Block structure of the Dirac–Hartree–Fock–Roothaan matrix

1. Premises and conventions

Hartree atomic units are used: ħ = mₑ = e = 4πε₀ = 1 and c = 1/α, with α the fine-structure constant. Lengths are in bohr, energies in hartree. A star denotes complex conjugation and a dagger Hermitian conjugation; σ is the vector of Pauli matrices and p = −i∇.

P1. The nuclei are fixed point charges Z_A at positions R_A. An electron has the potential energy V(r) = −Σ_A Z_A/|r − R_A|. The nuclear repulsion V_NN is a constant.

P2. A four-spinor ψ = (ψ^L, ψ^S) consists of two two-spinors, the large and the small component. The one-electron operator is the Dirac operator with the rest energy c² subtracted:

  hψ = ( Vψ^L + c σ·p ψ^S ,  c σ·p ψ^L + (V − 2c²)ψ^S ).   (1)

P3. Two electrons interact through 1/r₁₂ times the unit matrix in the spinor indices of each. With P1 and P2 this defines the Dirac–Coulomb Hamiltonian

  H = Σ_i h(i) + Σ_(i<j) 1/r_ij + V_NN.

P4. The state is one Slater determinant of N orthonormal four-spinors ψ_i, and its energy is made stationary. The occupied spinors are taken from the electronic branch: the solutions whose orbital energies stay bounded as c → ∞.

P5. The two components are expanded in separate sets of n two-spinors each:

  ψ_i^X = Σ_μ χ_μ^X C_μi^X,   X = L, S.   (2)

Each set is linearly independent and independent of c. Its functions are smooth and decay fast enough that all integrals exist and partial integration leaves no surface terms.

P6 (needed from section 6 on). The sets are related by restricted kinetic balance, χ_μ^S = σ·p χ_μ^L.

Indices i, j run over occupied spinors; μ, ν, κ, λ over basis functions; X, Y over L and S. The coefficients form a 2n × N matrix C, with the block C^L above the block C^S. The density matrix D = CC† has the four n × n blocks

  D_μν^XY = Σ_i C_μi^X (C_νi^Y)*,   (D^XY)† = D^YX.   (3)

2. Energy of the determinant

For orthonormal spinors the Slater–Condon rules give

  E = Σ_i ⟨ψ_i|h|ψ_i⟩ + E_ee + V_NN,
  E_ee = ½ Σ_ij [ (ii|jj) − (ij|ji) ],   (4)

where, for any four spinors,

  (ij|kl) = ∬ [ψ_i†ψ_j](r₁) (1/r₁₂) [ψ_k†ψ_l](r₂) d³r₁ d³r₂.

By P3 no matrix stands between ψ_i† and ψ_j. The spinors enter E_ee through the scalar products ψ_i†ψ_j, taken at one point of space.

3. One-electron blocks

Define the n × n matrices

  S_μν^XX = ⟨χ_μ^X|χ_ν^X⟩,
  V_μν^XX = ⟨χ_μ^X|V|χ_ν^X⟩,
  Π_μν^LS = ⟨χ_μ^L|σ·p|χ_ν^S⟩,   Π^SL = (Π^LS)†.

The last relation holds because σ·p is Hermitian. As four-spinors the basis functions are (χ^L, 0) and (0, χ^S). A function of the first kind is orthogonal to one of the second, so the overlap matrix S is block diagonal, with blocks S^LL and S^SS. Orthonormality of the occupied spinors reads C†SC = 1.

Inserting (2) in (1) gives the blocks of h:

  h^LL = V^LL,   h^LS = cΠ^LS,
  h^SL = cΠ^SL,   h^SS = V^SS − 2c²S^SS.   (5)

By (3) the one-electron energy is

  Σ_i ⟨ψ_i|h|ψ_i⟩ = Σ_XY tr(h^XY D^YX) = tr(hD).

4. Two-electron terms

The scalar product of two four-spinors pairs large with large and small with small:

  ψ_i†ψ_j = (ψ_i^L)†ψ_j^L + (ψ_i^S)†ψ_j^S
          = Σ_X Σ_μν (C_μi^X)* C_νj^X Ω_μν^X,   (6)

with the overlap densities Ω_μν^X(r) = (χ_μ^X)†χ_ν^X. No mixed density appears, since (χ^L, 0)†(0, χ^S) vanishes at every point. Each electron therefore carries a single label, L or S, and every two-electron integral over basis functions has the form

  (μν|κλ)^XY = ∬ Ω_μν^X(r₁) (1/r₁₂) Ω_κλ^Y(r₂) d³r₁ d³r₂.

Interchange of r₁ and r₂, and complex conjugation, give

  (μν|κλ)^XY = (κλ|μν)^YX,
  [(μν|κλ)^XY]* = (νμ|λκ)^XY.   (7)

The first relation makes XY = SL a copy of XY = LS. This proves that only three classes occur: (LL|LL), (LL|SS) and (SS|SS), for XY = LL, LS and SS.

Coulomb term. Put j = i in (6) and sum over i. The electron density is

  Σ_i ψ_i†ψ_i = Σ_X Σ_μν Ω_μν^X D_νμ^XX,

and hence

  Σ_ij (ii|jj) = Σ_XY Σ_μνκλ (μν|κλ)^XY D_νμ^XX D_λκ^YY.

This term contains the diagonal blocks of D alone.

Exchange term. Use (6) for ψ_i†ψ_j at r₁ and for ψ_j†ψ_i at r₂. The integral (μν|κλ)^XY is multiplied by

  (C_μi^X)* C_νj^X (C_κj^Y)* C_λi^Y.

The sum over j joins the second and third factors into D_νκ^XY. The sum over i joins the fourth and first into D_λμ^YX. Thus

  Σ_ij (ij|ji) = Σ_XY Σ_μνκλ (μν|κλ)^XY D_νκ^XY D_λμ^YX.

Each spinor now appears at both points, with label X at one and Y at the other. In this way the off-diagonal blocks of D enter without a new class of integrals. Together,

  E_ee = ½ Σ_XY Σ_μνκλ (μν|κλ)^XY [ D_νμ^XX D_λκ^YY − D_νκ^XY D_λμ^YX ].   (8)

Define the Coulomb and exchange matrices

  J_μν^XX[D^YY] = Σ_κλ (μν|κλ)^XY D_λκ^YY,
  K_μν^XY[D^XY] = Σ_κλ (μλ|κν)^XY D_λκ^XY.   (9)

The notation J^XX[D^LL + D^SS], or J^XX for short, stands for J^XX[D^LL] + J^XX[D^SS]. The two charge densities are added; each block of D is contracted with the integrals of its own basis set. After the renaming ν ↔ λ in the exchange term, (8) becomes

  E_ee = ½ Σ_X tr(J^XX D^XX) − ½ Σ_XY tr(K^XY D^YX).   (10)

From (3) and (7), J^XX is Hermitian and (K^XY)† = K^YX.

5. Variation and block structure

E_ee is quadratic in D. The renaming X ↔ Y, μ ↔ κ, ν ↔ λ leaves the integral in (8) unchanged, by (7), and interchanges the two factors D in each product. Varying either factor therefore gives the same sum, which cancels the ½:

  δE_ee = Σ_X tr(J^XX δD^XX) − Σ_XY tr(K^XY δD^YX).

Adding the one-electron part,

  δE = tr(F δD),   F^XY = h^XY + δ_XY J^XX − K^XY,

where δ_XY is the Kronecker symbol. The Fock matrix F is Hermitian because h, J and K are.

Impose C†SC = 1 with a Hermitian matrix Λ of Lagrange multipliers. Since δD = δC C† + C δC†,

  δ[ E − tr Λ(C†SC − 1) ] = tr[ δC†(FC − SCΛ) ] + complex conjugate.

This vanishes for every complex δC if and only if FC = SCΛ. A unitary mixing of the occupied spinors leaves D, and hence F, unchanged, and can be chosen to diagonalise Λ. Each column (C^L, C^S) of C, with orbital energy ε, then obeys the Dirac–Hartree–Fock–Roothaan equations

  F^LL C^L + F^LS C^S = ε S^LL C^L,
  F^SL C^L + F^SS C^S = ε S^SS C^S.   (11)

With (5) and (9) the blocks are

  F^LL = V^LL + J^LL[D^LL + D^SS] − K^LL[D^LL],
  F^LS = cΠ^LS − K^LS[D^LS],
  F^SL = (F^LS)†,
  F^SS = V^SS − 2c²S^SS + J^SS[D^LL + D^SS] − K^SS[D^SS].   (12)

The Coulomb field of the total density acts within the diagonal blocks. Exchange acts in all four blocks, each through the block of D with the same labels. The integral classes are distributed as follows:

  (LL|LL) builds J^LL[D^LL] and K^LL;
  (LL|SS) builds J^LL[D^SS], J^SS[D^LL], K^LS and K^SL;
  (SS|SS) builds J^SS[D^SS] and K^SS.

Equations (11) and (12) rest on P1–P3, P5 and the stationarity in P4. They hold for any relation between the two basis sets.

6. Orders in α

Now add P6 and the choice of branch in P4. The symbol O(α^k) refers to α → 0 at fixed nuclear charges, geometry and basis.

Let T_μν = ⟨χ_μ^L|p²/2|χ_ν^L⟩ be the kinetic-energy matrix, which is positive definite. Because (σ·p)² = p², kinetic balance gives

  S^SS = Π^LS = Π^SL = 2T.   (13)

The matrix S is positive definite and independent of c, so C†SC = 1 keeps C bounded as α → 0. The integrals do not depend on c either. Hence D, J and K are bounded, and so is U = V^SS + J^SS − K^SS.

With (12) and (13), the second row of (11) is

  (2cT − K^SL) C^L + (U − 4c²T − 2εT) C^S = 0.

Divide by 4c² and rearrange:

  [ T + (α²/4)(2εT − U) ] C^S = [ (α/2)T − (α²/4)K^SL ] C^L.   (14)

On the electronic branch ε is bounded. The bracket on the left is then T + O(α²), which is invertible for small α, and C^S = O(α) for every occupied spinor. It follows that D^SL = O(α) and, by (9), K^SL = O(α). The exchange term in (14) is therefore O(α³), and

  C^S = (α/2) C^L + O(α³).   (15)

Insert this in (3):

  D^LL = O(1),
  D^LS = (α/2) D^LL + O(α³),
  D^SS = (α²/4) D^LL + O(α⁴).   (16)

Split (8) by integral class, E_ee = E_LL + E_LS + E_SS. Here E_LS collects the terms XY = LS and XY = SL, which are equal by the renaming of section 5. With the abbreviation

  Γ_μνκλ = D_νμ^LL D_λκ^LL − D_νκ^LL D_λμ^LL,

equation (16) gives

  E_LL = ½ Σ (μν|κλ)^LL Γ_μνκλ,
  E_LS = (α²/4) Σ (μν|κλ)^LS Γ_μνκλ + O(α⁴),
  E_SS = (α⁴/32) Σ (μν|κλ)^SS Γ_μνκλ + O(α⁶),   (17)

with sums over all four indices. The classes (LL|LL), (LL|SS) and (SS|SS) thus contribute to the energy at orders 1, α² and α⁴. The Coulomb part of E_LS contains D^LL D^SS and its exchange part contains D^LS D^SL. Both are O(α²), so K^LS belongs to the same order of the energy as J^LL[D^SS] and J^SS[D^LL].

These orders do not depend on the normalisation of the small functions. Multiplying every χ^S by a real factor ξ multiplies Ω^S by ξ², D^LS by 1/ξ and D^SS by 1/ξ². Each term of (8) is unchanged.

Nonrelativistic limit. In the first row of (11), equations (13) and (15) give cΠ^LS C^S = TC^L + O(α²). The terms K^LS C^S and J^LL[D^SS] are O(α²). What remains is

  ( T + V^LL + J^LL[D^LL] − K^LL[D^LL] ) C^L = ε S^LL C^L + O(α²).

At α = 0 these are the nonrelativistic Hartree–Fock–Roothaan equations in the basis χ^L.

7. H₂ in a minimal kinetically balanced basis

Basis. Two protons lie at A and B, a distance R apart, with midpoint M. Each carries one normalised Gaussian,

  g_A = (2ζ/π)^(3/2 · 1/2) exp(−ζ|r − R_A|²),

and likewise g_B. Their overlap is s = exp(−ζR²/2). Multiplication by the two constant spin functions ω_μ, μ = ↑, ↓, gives four large functions. P6 supplies four small ones, so F is an 8 × 8 matrix.

Symmetry. Form the combinations g_A ± g_B. Inversion through M acts on a four-spinor as

  (ψ^L(r), ψ^S(r)) → (ψ^L(−r), −ψ^S(−r)).

Since σ·p is odd, a large function and its small partner have the same parity. Since σ·p commutes with the total angular momentum j_z about the bond axis, they also share j_z = ±½. Occupy one even spinor of each j_z. Then D is invariant under inversion and under rotation about the axis, and so is F. The matrix splits into four 2 × 2 blocks labelled by parity and j_z.

The even blocks are spanned by

  χ_μ^L = φ ω_μ,   χ_μ^S = σ·p φ ω_μ / P,
  φ = (g_A + g_B)/√(2 + 2s),   P² = ∫ |∇φ|² d³r.

The factor ξ = 1/P normalises the small functions. Within each block S^LL = S^SS = 1 and Π^LS = P. The two occupied spinors are

  ψ_μ = (a χ_μ^L, b χ_μ^S),   a² + b² = 1,

with a and b real; the matrix (19) below is then real, so this choice is consistent.

Reduction of the blocks. Since φ is real, (σ·∇φ)² = |∇φ|² times the unit matrix. Both overlap densities are therefore diagonal in the spin label:

  Ω_μν^L = δ_μν ρ_L,   ρ_L = φ²,
  Ω_μν^S = δ_μν ρ_S,   ρ_S = |∇φ|²/P².

Five integrals remain:

  V_X = ∫ V ρ_X d³r,
  G_XY = ∬ ρ_X(r₁) (1/r₁₂) ρ_Y(r₂) d³r₁ d³r₂,   (18)

with G_SL = G_LS and (μν|κλ)^XY = δ_μν δ_κλ G_XY. The blocks D^LL, D^LS and D^SS are a², ab and b² times the unit matrix in the spin label. In (9) the Coulomb sum runs freely over both spin labels and gives a factor 2. In the exchange sum the Kronecker symbols fix both indices. Hence

  J^LL = 2(a²G_LL + b²G_LS),   J^SS = 2(a²G_LS + b²G_SS),
  K^LL = a²G_LL,   K^LS = ab G_LS,   K^SS = b²G_SS.

For either j_z, (12) becomes

  F^LL = V_L + a²G_LL + 2b²G_LS,
  F^LS = cP − ab G_LS,
  F^SS = V_S − 2c² + 2a²G_LS + b²G_SS.   (19)

The energy (4) is

  E = 2[ a²V_L + 2ab cP + b²(V_S − 2c²) ] + E_LL + E_LS + E_SS + 1/R,
  E_LL = a⁴G_LL,   E_LS = 2a²b²G_LS,   E_SS = b⁴G_SS.   (20)

Differentiating (20) gives ∂E/∂a = 4(F^LL a + F^LS b) and ∂E/∂b = 4(F^LS a + F^SS b), as δE = tr(F δD) requires.

Self-consistency. Put t = b/a, so that a² = 1/(1 + t²). The first row of (11) gives ε = F^LL + F^LS t. Eliminating ε from the second row leaves one equation for t:

  F^LS (1 − t²) + (F^SS − F^LL) t = 0,   (21)

in which the blocks depend on t through (19). By (15), with the rescaled small functions, the electronic root is the one with t = αP/2 + O(α³).

Expansion of the energy. On this root b = αP/2 + O(α³) and a = 1 − b²/2 + O(α⁴). The terms of (20) that contain c are

  4cPab − 4c²b² = P² − (2cb − P)² − 2cPb³ + O(α⁴)
                = P² − α²P⁴/4 + O(α⁴),

because 2cb − P = O(α²). In the other terms set b² = α²P²/4 + O(α⁴) and a² = 1 − b². Then E = E₀ + α²E₂ + O(α⁴), with

  E₀ = P² + 2V_L + G_LL + 1/R,
  E₂ = (P²/2)(V_S − V_L + G_LS − G_LL) − P⁴/4.   (22)

Integrals. Let γ(y) = (2ζ/π)^(3/2) exp(−2ζy²), and let γ_k be this unit charge centred at k = A, M or B. The Gaussian product theorem gives g_A² = γ_A, g_B² = γ_B and g_A g_B = sγ_M. Thus

  ρ_L = Σ_k w_k γ_k,   w_A = w_B = 1/(2 + 2s),   w_M = s/(1 + s).

Take two of the Gaussians, g and g′, with centres a distance d apart, and let y be the distance from their midpoint. Then ∇g·∇g′ = 4ζ²(y² − d²/4) gg′. Also ∇²γ = (16ζ²y² − 12ζ)γ. Eliminating y²,

  ∇g·∇g′ = (3ζ − ζ²d² + ∇²/4)(gg′).

Therefore

  P²ρ_S = Σ_k (u_k + w_k ∇²/4) γ_k,
  u_A = u_B = 3ζw_A,   u_M = (3ζ − ζ²R²) w_M.

The Laplacian integrates to zero, so P² = Σ_k u_k.

The potential of γ is v(y) = erf(√(2ζ) y)/y, with v(0) = 2√(2ζ/π). Poisson's equation gives ∇²v = −4πγ. The two nuclei contribute equally, so with the distances y_k = 0, R/2, R of the three centres from A,

  V_L = −2 Σ_k w_k v(y_k),
  V_S = −(2/P²) Σ_k [ u_k v(y_k) − π w_k γ(y_k) ].   (23)

The convolution of two charges γ is m(x) = (ζ/π)^(3/2) exp(−ζx²). Their Coulomb energy at separation x is the potential of m, namely f(x) = erf(√ζ x)/x, with f(0) = 2√(ζ/π). By partial integration a Laplacian on either charge can be moved onto f, and

  ∇²f = −4πm,   ∇²m = (4ζ²x² − 6ζ) m.

With f and m taken at the distance x between centres k and l,

  G_LL = Σ_kl w_k w_l f,
  G_LS = (1/P²) Σ_kl [ w_k u_l f − π w_k w_l m ],
  G_SS = (1/P⁴) Σ_kl [ u_k u_l f − 2π u_k w_l m − (π/4) w_k w_l (4ζ²x² − 6ζ) m ].   (24)

8. Numerical illustration

Take an assumed distance R = 1.4 bohr and an assumed exponent ζ = 0.4 bohr⁻², with c = 137.036. All results are those of this model. The overlap is s = 0.67570, and P = 1.03612 in atomic units. Equations (23) and (24) give, in hartree,

  V_L = -1.714906,   V_S = -1.230764,
  G_LL = 0.665811,   G_LS = 0.554571,   G_SS = 0.499535.

The electronic root of (21) is t = 0.003780451, against αP/2 = 0.003780467. The elements of the density matrix are

  a² = 0.9999857,   ab = 0.003780,   b² = 1.429 × 10⁻⁵.

The parts of the Fock matrix, in hartree, are

  block LL:  h = -1.714906,  J = 1.331618,  K = 0.665801;
  block LS:  h = 141.9858,  no J,  K = 0.002096;
  block SS:  h = -37558.96,  J = 1.109140,  K = 7.139 × 10⁻⁶.

The occupied eigenvalue of the block is ε = -0.512327 hartree. The other eigenvalue, -37558.4 hartree, lies near −2c² = -37557.7 hartree and is left empty by P4.

The total energy (20) is E = -0.97617488 hartree, and its nonrelativistic limit is E₀ = -0.97617020 hartree. The difference is −4.684 × 10⁻⁶ hartree; the second-order term of (22) is α²E₂ = −4.684 × 10⁻⁶ hartree.

The three classes contribute as follows, in hartree. Each value from (20) is followed by its leading term in α.

  (LL|LL):  E_LL = 0.665792;   G_LL = 0.665811
  (LL|SS):  E_LS = 1.58512 × 10⁻⁵;   α²P²G_LS/2 = 1.58518 × 10⁻⁵
  (SS|SS):  E_SS = 1.02030 × 10⁻¹⁰;   α⁴P⁴G_SS/16 = 1.02035 × 10⁻¹⁰

In E_LS the Coulomb part is 4a²b²G_LS = 3.170 × 10⁻⁵ hartree. The exchange part, which comes from K^LS and K^SL, is −2a²b²G_LS = −1.585 × 10⁻⁵ hartree and cancels half of it.

The three integrals G_XY lie within a factor of two of one another, so the separation of the three energies comes from the density matrix, as in (16). Solving (21) again with c doubled divides E_LL by 1.0000, E_LS by 3.9999 and E_SS by 15.9994. The orders 1, α² and α⁴ of (17) give the limiting ratios 1, 4 and 16.

The contributions E_LL, E_LS and E_SS of (20) are plotted against c on logarithmic axes, with (21) solved anew at each c for fixed R = 1.4 bohr and ζ = 0.4 bohr⁻². The curves approach straight lines of slopes 0, −2 and −4, as (17) requires. In this model they stay nearly straight far below the physical value c = 137.036, which is marked.

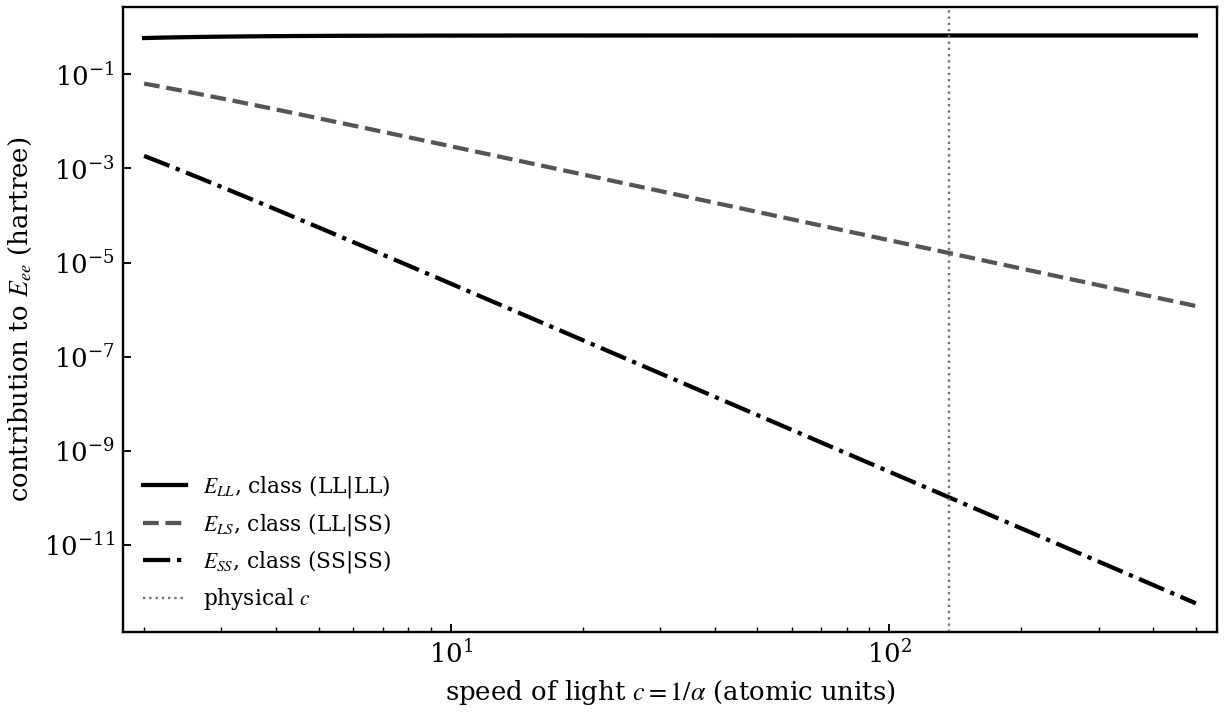

